# Voltage-probe dephasing

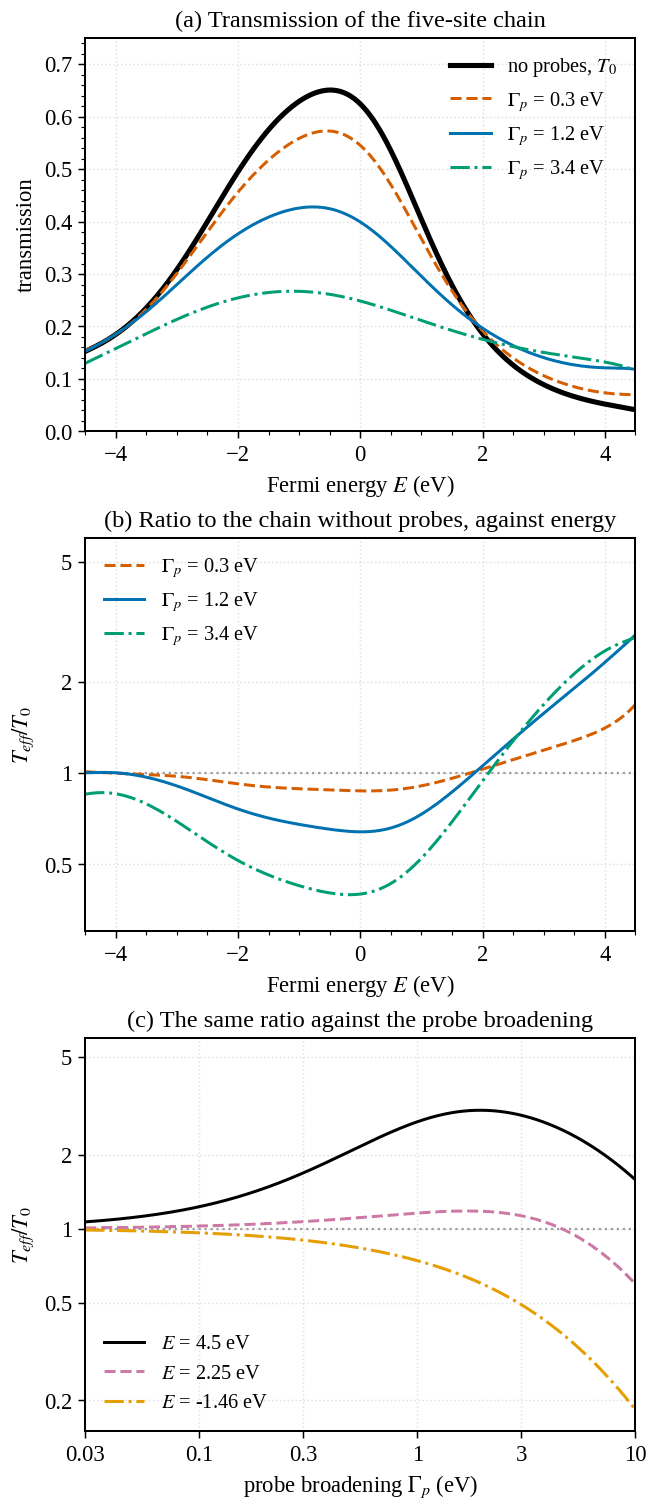

Büttiker voltage probes add phase loss to a coherent transport calculation while conserving current. The example is a model chain of five sites with uneven energies and 2.5 eV hopping between two leads, in linear response at zero temperature.

**Procedure.** Each site receives a probe self-energy $-i\Gamma_p/2$. The Green function then gives the transmissions between all terminals. Probe potentials $\mu_p$ follow from requiring zero net current into every probe. With the left lead at $\mu=1$ and the right at $\mu=0$,

$$T_{\rm eff}=T_{RL}+\sum_p T_{pR}\,\mu_p .$$

Here $T_{RL}$ is the direct transmission between the leads, and $T_{pR}$ connects probe $p$ to the right lead. The sum counts electrons that were absorbed and re-emitted without phase memory.

**Fermi energy.** The energy $E$ decides whether the probes hinder or help. In panel (a), the coherent transmission $T_0$ falls from about 0.62 at $E=0$ to 0.09 at 3 eV, a factor of 7. On the teal curve the same step is from about 0.25 to 0.15, a factor of only 1.7. Dephasing thus weakens the energy selectivity of the chain, and the ratio in panel (b) passes through one on the way.

**Probe broadening.** $\Gamma_p$ sets the escape rate into a probe, $\Gamma_p/\hbar$, but its effect on the current need not be monotonic. At the right edge of panel (b), the blue and teal curves nearly meet although their $\Gamma_p$ differ almost threefold. The black curve in panel (c) shows why: the two settings lie on opposite sides of its maximum. Relayed transport first adds current; strong broadening then suppresses propagation between sites.

**Calibration.** One resistance may therefore fit two values of $\Gamma_p$. Nor does $T_{\rm eff}=T_0$ establish coherence: follow the pink curve to where it recrosses the dotted line, and read off the broadening there. It exceeds the hopping.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
